\section*{Moments of the GW$_0$ spectral function: limits and scaling}

In GW$_0$ the interaction $W_0$ stays fixed while $G$ is iterated. The mean of the spectral function $A(\mathbf k,E)=-\mathrm{Im}\,G^R/\pi$ then follows the occupations, but its variance does not change.

\subsection*{Model}

Take an unpolarised electron gas with band $\varepsilon_{\mathbf k}$, a neutralising background (no $q=0$ term) and one LO phonon of energy $\Omega$. Screening by the carriers is left out of $W_0$. For $q<Q$,
\begin{equation}
W_0=U_q+\frac{2\Omega g_q}{E^2-\Omega^2},\quad
U_q=\frac{e^2}{\epsilon_0\epsilon_\infty q^2},\quad
g_q=\frac{e^2\Omega\Delta}{2\epsilon_0q^2},
\end{equation}
with $\Delta=1/\epsilon_\infty-1/\epsilon_s$, and $W_0=0$ beyond $Q$. The cutoff sphere has the volume of the cubic Brillouin zone, so $Q=(6\pi^2)^{1/3}/a$.

\subsection*{Sum rules}

With Fermi function $f$ and Bose function $N=1/(e^{\Omega/k_BT}-1)$, the dynamic self-energy is
\begin{equation}
\Sigma_c=\int_{q<Q}\!\frac{d^3q}{(2\pi)^3}\,g_q\!\int\! dx\,A(\mathbf k-\mathbf q,x)
\left[\frac{1-f(x)+N}{E-x-\Omega+i0}+\frac{f(x)+N}{E-x+\Omega+i0}\right].
\end{equation}
Integrating $|\mathrm{Im}\,\Sigma_c|/\pi$ over $E$ adds the two numerators: $f$ cancels, and $\int A\,dx=1$ removes $G$ and $\mathbf k$. The result is
\begin{equation}
S=(1+2N)\int_{q<Q}\frac{d^3q}{(2\pi)^3}\,g_q
=P\,\Omega\coth\frac{\Omega}{2k_BT},\qquad
P=\frac{e^2Q\Delta}{4\pi^2\epsilon_0}.
\end{equation}
At large $E$, $\Sigma_c\to S/E$. Expanding Dyson's equation gives
\begin{equation}
G=\frac1E+\frac{M_1}{E^2}+\frac{M_1^2+S}{E^3}+\dots,\qquad
M_1=\varepsilon_{\mathbf k}+\Sigma_x[n_{\mathbf k}].
\end{equation}
The coefficients are the moments of $A$: norm 1, mean $M_1$, variance $S$. Each iteration preserves the norm, hence also $S$. The mean moves with $n_{\mathbf k}=\int fA\,dE$.

\subsection*{Scaling and crossovers}

Since $P$, $\Omega$ and $k_BT$ are energies, $S/\Omega^2$ depends on $P/\Omega$ and $\theta=k_BT/\Omega$ alone. Write $s=\epsilon_s/\epsilon_\infty-1$, so that $\epsilon_\infty\Delta=s/(1+s)$. A crossover is where the two leading forms meet.

\begin{tabular}{llll}
Quantity & Small parameter & Large parameter & Crossover\\
$S(\theta)$ & $P\Omega(1+2e^{-1/\theta})$ & $2Pk_BT\,(1+1/12\theta^2)$ & $\theta=1/2$\\
$\epsilon_\infty\Delta(s)$ & $s(1-s)$ & $1-1/s$ & $s=1$
\end{tabular}

At fixed $T$, small $\Omega$ is the large-$\theta$ case. The width $\sigma=\sqrt S$ scales as $Q^{1/2}$, and at $T=0$ it equals $\Omega$ when $P=\Omega$.

The full variance $S$ is compared with its two leading forms, $P\Omega$ and $2Pk_BT$, as a function of $\theta$; in units of $P\Omega$ the curves are the same for every $P$ and $\Omega$. The full result lies above both forms and departs most from the larger one where they meet, at $\theta=1/2$, where $S$ is 1.31 times $P\Omega$.

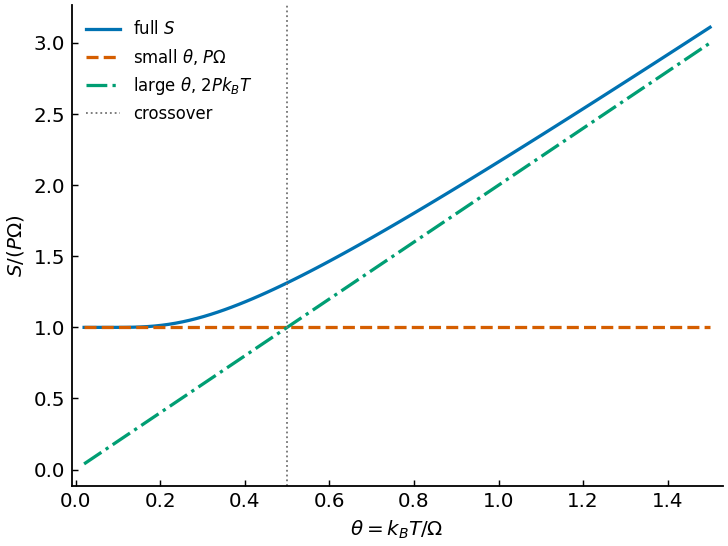

Doping density $n$ enters through exchange. Because $0\le n_{\mathbf k}\le1$ and $U_q$ falls with $q$, a filled sphere centred on $\mathbf k$ maximises $|\Sigma_x|$:
\begin{equation}
|\Sigma_x|\le X=\frac{e^2k_F}{2\pi^2\epsilon_0\epsilon_\infty},\qquad k_F=(3\pi^2n)^{1/3}\le Q.
\end{equation}
Thus $X\propto n^{1/3}$, while $S\propto n^0$. They cross, $X=\sigma$, at
\begin{equation}
n_\times=\frac{1}{3\pi^2}\left(\frac{2\pi^2\epsilon_0\epsilon_\infty\sigma}{e^2}\right)^3 .
\end{equation}

\subsection*{Numbers for doped SrTiO$_3$}

Compiled values: $a=$ 3.905 \AA\ (Zhang 2017) and $\epsilon_s=$ 310 (Hong 2013), both at room temperature; $\epsilon_\infty=$ 5.2 (Pishtshev 2010, temperature not stated). The phonon energy is assumed to be $\Omega=$ 100 meV, and all four are held fixed as $T$ varies. The results are therefore the model's.

\begin{itemize}
\item $P=$ 0.865 eV exceeds $\Omega$, and $s=$ 58.6 lies above its crossover.
\item $\sigma=$ 0.294 eV at $T=0$ and 0.300 eV at 300 K.
\item The thermal crossover is at 580 K.
\item For $n=$ 10²⁰ cm$^{-3}$, $X=$ 0.253 eV. At 300 K, $n_\times=$ 1.67 × 10²⁰ cm$^{-3}$; below it the exchange shift is smaller than $\sigma$ for every $\mathbf k$ and every iterate.
\end{itemize}